# Why the thinnest layer still guides light

Light of wavelength 1550 nm travels along a silicon layer of thickness $d$, with the same unlimited oxide above and below. Across the layer, its field oscillates with wavenumber $\kappa$ in the silicon and decays at rate $\gamma$ in the oxide. Matching the field and its slope at the surfaces gives the coloured curves. Each thickness adds a grey arc of radius $V \propto d$. Guided TE modes, with the electric field parallel to the surfaces, sit at the crossings.

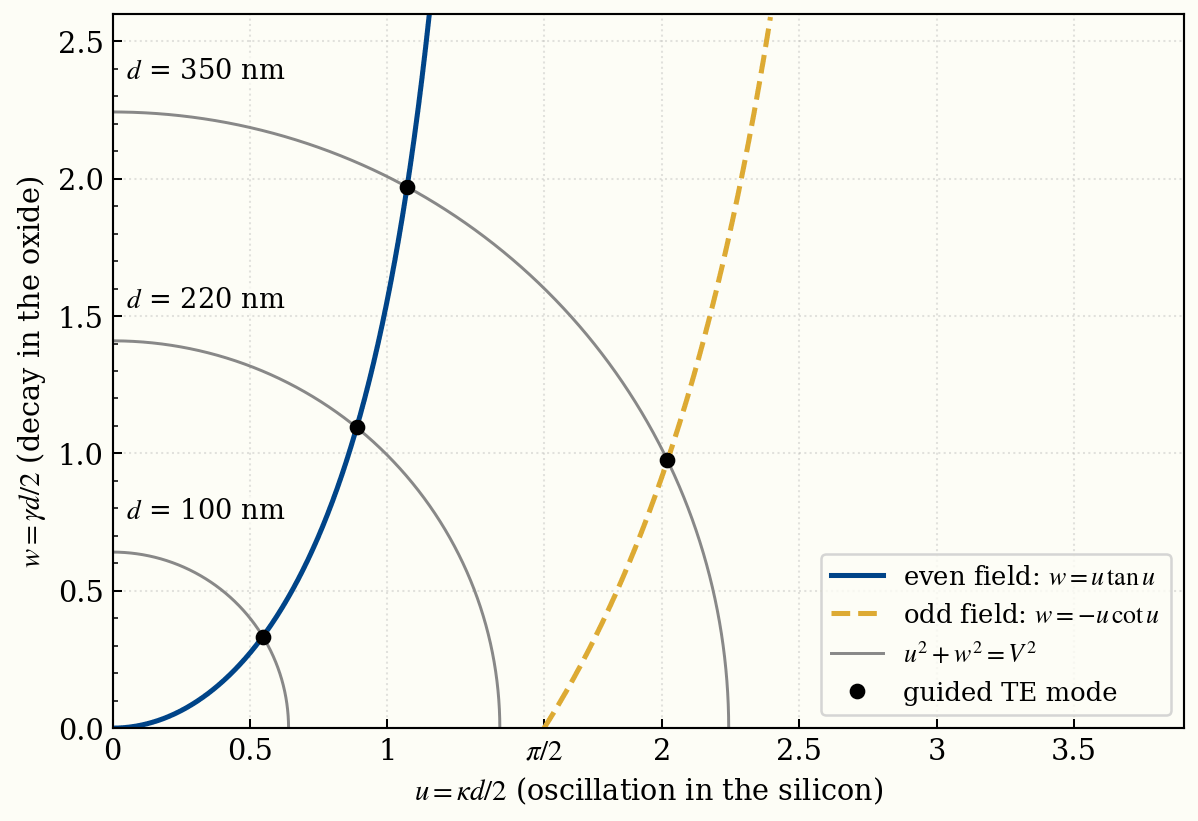

**Leilani:** The dots on the blue curve sink as the layer thins. Somewhere below 100 nm, that mode must vanish.

**Tomasz:** I say it never does. Look where the blue curve starts. Could you draw an arc small enough to miss it?

**Leilani:** No, every arc must cross it. But a small arc does miss the dashed curve.

**Tomasz:** So the odd mode can vanish. The outer arc meets the horizontal axis near 2.24. Shrink it to $\pi/2$, and $d \approx 350 \times 1.57/2.24 \approx 245$ nm.

**Leilani:** Why only the odd one?

**Tomasz:** Its field is zero at the centre. It must rise and turn over inside the silicon before it can decay outside, and that takes thickness. The even field starts at its maximum, already bending downwards.